# The Love–Lieb equation with two basis functions

## Problem

For $\kappa>0$ let $f$ solve

$$(Lf)(x)\equiv f(x)-\frac1\pi\int_{-1}^{1}\frac{\kappa f(y)\,dy}{\kappa^2+(x-y)^2}=1,\qquad |x|\le1, \tag{1}$$

and write $M_j=\int_{-1}^1x^jf\,dx$. Take the following statements as known.

**Discs (Love).** Two thin coaxial conducting discs of radius $a$ in vacuum, at gap $d=\kappa a$ and opposite potentials, have the capacitance $C=2\varepsilon_0aM_0$ (charge on one disc per potential difference). For $\kappa\to0$ Kirchhoff's formula holds:

$$\frac{C}{\varepsilon_0a}=\frac\pi\kappa+\ln\frac{16\pi}{\kappa}-1+o(1). \tag{2}$$

**Bosons (Lieb and Liniger).** Bosons of mass $m$ and line density $n$ interact through $(\hbar^2c/m)\,\delta(z_i-z_j)$ with $c>0$. In the thermodynamic limit the ground state fills wave numbers $|q|\le Q$ with density $f(q/Q)/2\pi$ per unit length, where $\kappa=c/Q$. With $\gamma=c/n$ and the energy per particle $E/N=\hbar^2n^2e(\gamma)/2m$,

$$n=\frac{QM_0}{2\pi},\qquad \gamma=\frac{2\pi\kappa}{M_0},\qquad \frac e\gamma=\frac{2\pi M_2}{\kappa M_0^2}. \tag{3}$$

The limits are

$$e\simeq\gamma-\frac{4\gamma^{3/2}}{3\pi}\quad(\gamma\to0),\qquad e\simeq\frac{\pi^2}{3}\Big(1-\frac4\gamma\Big)\quad(\gamma\to\infty). \tag{4}$$

(a) Project (1) on $\phi_0=(1-x^2)^{1/2}$ and $\phi_1=(1-x^2)^{3/2}$ for small $\kappa$.

(b) Solve, and compare with (2) and (4). Does $\phi_0$ alone suffice?

(c) Obtain the strong-coupling limit from one function.

(d) Evaluate the result for a model of Rb atoms in a tube.

## Solution

### (a) The matrix

Put $\tilde f=u_0\phi_0+u_1\phi_1$ and $\langle g,g'\rangle=\int_{-1}^1gg'\,dx$ for two functions $g,g'$. The Galerkin conditions $\langle\phi_i,L\tilde f-1\rangle=0$ read $Au=b$, with $A_{ij}=\langle\phi_i,L\phi_j\rangle$. The model's moments are $\tilde M_0=b\cdot u$ and $\tilde M_2=w\cdot u$, where

$$b_i=\langle\phi_i,1\rangle=\Big(\frac\pi2,\frac{3\pi}8\Big),\qquad w_i=\langle\phi_i,x^2\rangle=\Big(\frac\pi8,\frac\pi{16}\Big).$$

Extend the $\phi_i$ by zero and define $\hat\phi(k)=\int\phi\,e^{-ikx}dx$. Then $\hat\phi_0=\pi J_1(k)/k$ and $\hat\phi_1=3\pi J_2(k)/k^2$, with Bessel functions $J_\nu$. The kernel transforms to $e^{-\kappa|k|}$, so Parseval's theorem gives

$$A_{ij}=\frac1\pi\int_0^\infty\hat\phi_i\hat\phi_j\,(1-e^{-\kappa k})\,dk. \tag{5}$$

Expand the exponential. The first order needs the Weber–Schafheitlin integrals over $0<k<\infty$

$$\int\frac{J_1^2}{k}dk=\frac12,\qquad\int\frac{J_1J_2}{k^2}dk=\frac18,\qquad\int\frac{J_2^2}{k^3}dk=\frac1{24},$$

and the second order needs

$$\int\frac{J_1J_2}{k}dk=\frac2{3\pi},\qquad\int\frac{J_2^2}{k^2}dk=\frac4{15\pi}.$$

For $A_{00}$ the second-order integral diverges. Differentiate (5) twice instead, and insert Neumann's formula $J_1^2(k)=\pi^{-1}\int_0^\pi J_0(2k\sin\frac\theta2)\cos\theta\,d\theta$:

$$\frac{d^2A_{00}}{d\kappa^2}=-\int_0^\pi\frac{\cos\theta\,d\theta}{\sqrt{\kappa^2+4\sin^2(\theta/2)}}=-\ln\frac8\kappa+2+o(1).$$

The last step splits $\cos\theta=1-2\sin^2(\theta/2)$. The first part is a complete elliptic integral and yields the logarithm, and the second yields the 2. Integrating twice from $A_{00}=0$ with slope $\pi/2$, and collecting all entries,

$$A=\kappa P-\kappa^2B+o(\kappa^2),\qquad P=\frac\pi8\begin{pmatrix}4&3\\3&3\end{pmatrix},\qquad B=\begin{pmatrix}\Lambda/2&1\\1&6/5\end{pmatrix},$$

with $\Lambda=\ln(8/\kappa)-\tfrac12$.

### (b) Small gap and weak coupling

The vector $b$ is the first column of $P$. Hence $u=(\kappa^{-1}+P^{-1}B)(1,0)^T+o(1)$, that is,

$$u_0=\frac1\kappa+\frac{4\Lambda-8}{\pi}+o(1),\qquad u_1=\frac{32/3-4\Lambda}{\pi}+o(1).$$

The moments follow:

$$\tilde M_0=\frac{\pi}{2\kappa}+\frac\Lambda2+o(1),\qquad \tilde M_2=\frac\pi{8\kappa}+\frac\Lambda4-\frac13+o(1). \tag{6}$$

**Energy.** In (3) the quantity $\Lambda$ cancels at first order:

$$\frac e\gamma=\frac{1+2\kappa\Lambda/\pi-8\kappa/3\pi}{(1+\kappa\Lambda/\pi)^2}+o(\kappa)=1-\frac{8\kappa}{3\pi}+o(\kappa).$$

Since $\gamma=4\kappa^2[1+o(1)]$,

$$\boxed{e=\gamma-\frac{4}{3\pi}\gamma^{3/2}+o(\gamma^{3/2})}$$

Both coefficients equal those of (4).

With $\phi_0$ alone, $\tilde M_0=b_0^2/A_{00}$ has the same expansion as in (6), but $\tilde M_2=\tilde M_0/4$. Then $e/\gamma=1-\kappa\Lambda/\pi+o(\kappa)$, which contains a logarithm absent from (4). The second function is therefore needed.

The comparison of the two energies with (4) is clearest in the quantity $(1-e/\gamma)/\sqrt\gamma$, which must tend to $4/3\pi$ as $\kappa\to0$. It is plotted against $\kappa$ from (3), with the moments (6) without their remainders for two functions, and with $\tilde M_2=\tilde M_0/4$ for $\phi_0$ alone. The two-function curve stays close to $4/3\pi$ = 0.424, while the one-function curve grows like $\Lambda/2\pi$ as $\kappa$ decreases and has no finite limit.

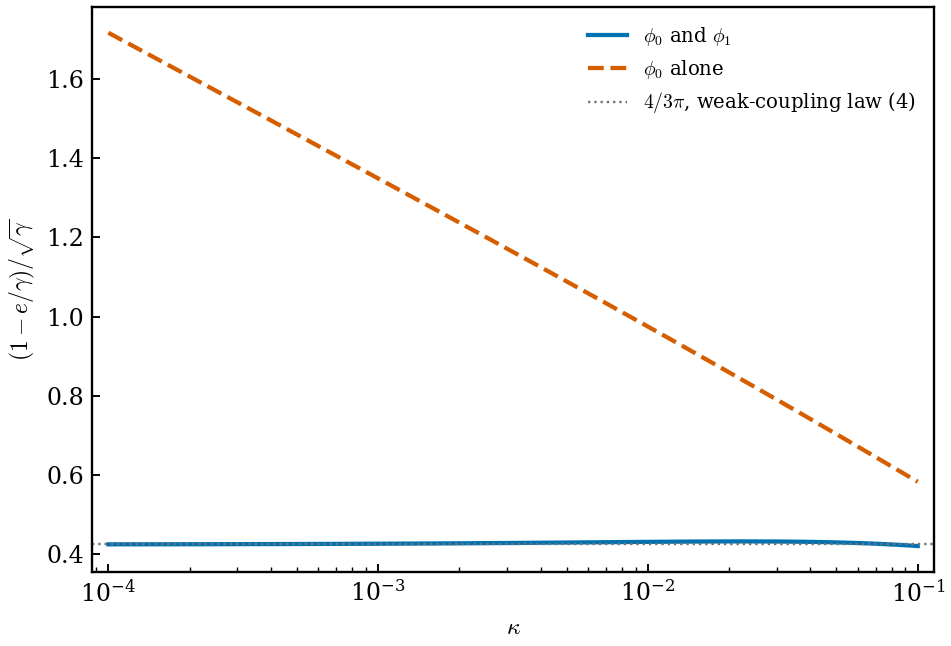

**Capacitance.** From (6),

$$\frac{\tilde C}{\varepsilon_0a}=\frac\pi\kappa+\ln\frac8\kappa-\frac12+o(1).$$

The parallel-plate term and the coefficient of $\ln(1/\kappa)$ equal those of (2). The constant falls short by $\ln2\pi-\tfrac12$ = 1.34. The sign of this difference follows from (5): $L$ is symmetric and positive because $1-e^{-\kappa k}>0$, so the Galerkin conditions give

$$M_0-\tilde M_0=\langle f-\tilde f,L(f-\tilde f)\rangle\ge0.$$

The boxed energy is independent of the constant in $\Lambda$, since $\Lambda$ cancelled.

### (c) Strong coupling

For $\kappa\to\infty$ the kernel is $1/\pi\kappa+O(\kappa^{-3})$ uniformly on the interval. The leading term has rank one, and with it a constant solves (1):

$$f=\frac1{1-2/\pi\kappa},\qquad M_0=2f,\qquad M_2=\frac23f.$$

Equation (3) gives $\gamma=\pi\kappa-2$, so $f=(\gamma+2)/\gamma$ and

$$e=\frac{\pi^2}{3}\Big(\frac{\gamma}{\gamma+2}\Big)^2=\frac{\pi^2}3\Big(1-\frac4\gamma\Big)+O(\gamma^{-2}),$$

in agreement with (4).

### (d) Numbers

Treat Rb atoms of mass 87 amu as one-dimensional bosons in their ground state, with an assumed coupling $c$ = 1 µm⁻¹. Choose $Q$ = 10 µm⁻¹, so that $\kappa$ = 0.10. The results belong to this model.

The first column of values uses (6) without its remainders. The second solves (1) by the midpoint rule with 80 equal intervals.

| Quantity | Expansion (6) | Equation (1) |
|---|---|---|
| $M_0$ | 17.6 | 18.5 |
| $M_2$ | 4.56 | 5.02 |
| $n$ (µm⁻¹) | 28.1 | 29.4 |
| $\gamma$ | 0.0356 | 0.0340 |
| $e/\gamma$ | 0.921 | 0.924 |
| $1-4\sqrt\gamma/3\pi$ | 0.920 | 0.922 |
| $E/Nh$ (kHz) | 1.50 | 1.58 |
| $C/\varepsilon_0a$ for discs at the same $\kappa$ | 35.3 | 37.0 |

In each column $e/\gamma$ agrees within one percent with the weak-coupling law (4) at that column's $\gamma$. Kirchhoff's formula gives $C/\varepsilon_0a$ = 36.6, within one percent of the midpoint solution. The capacitance from (6) without its remainders lies 4.5 percent below the midpoint value, and so does the density, because both are proportional to $M_0$.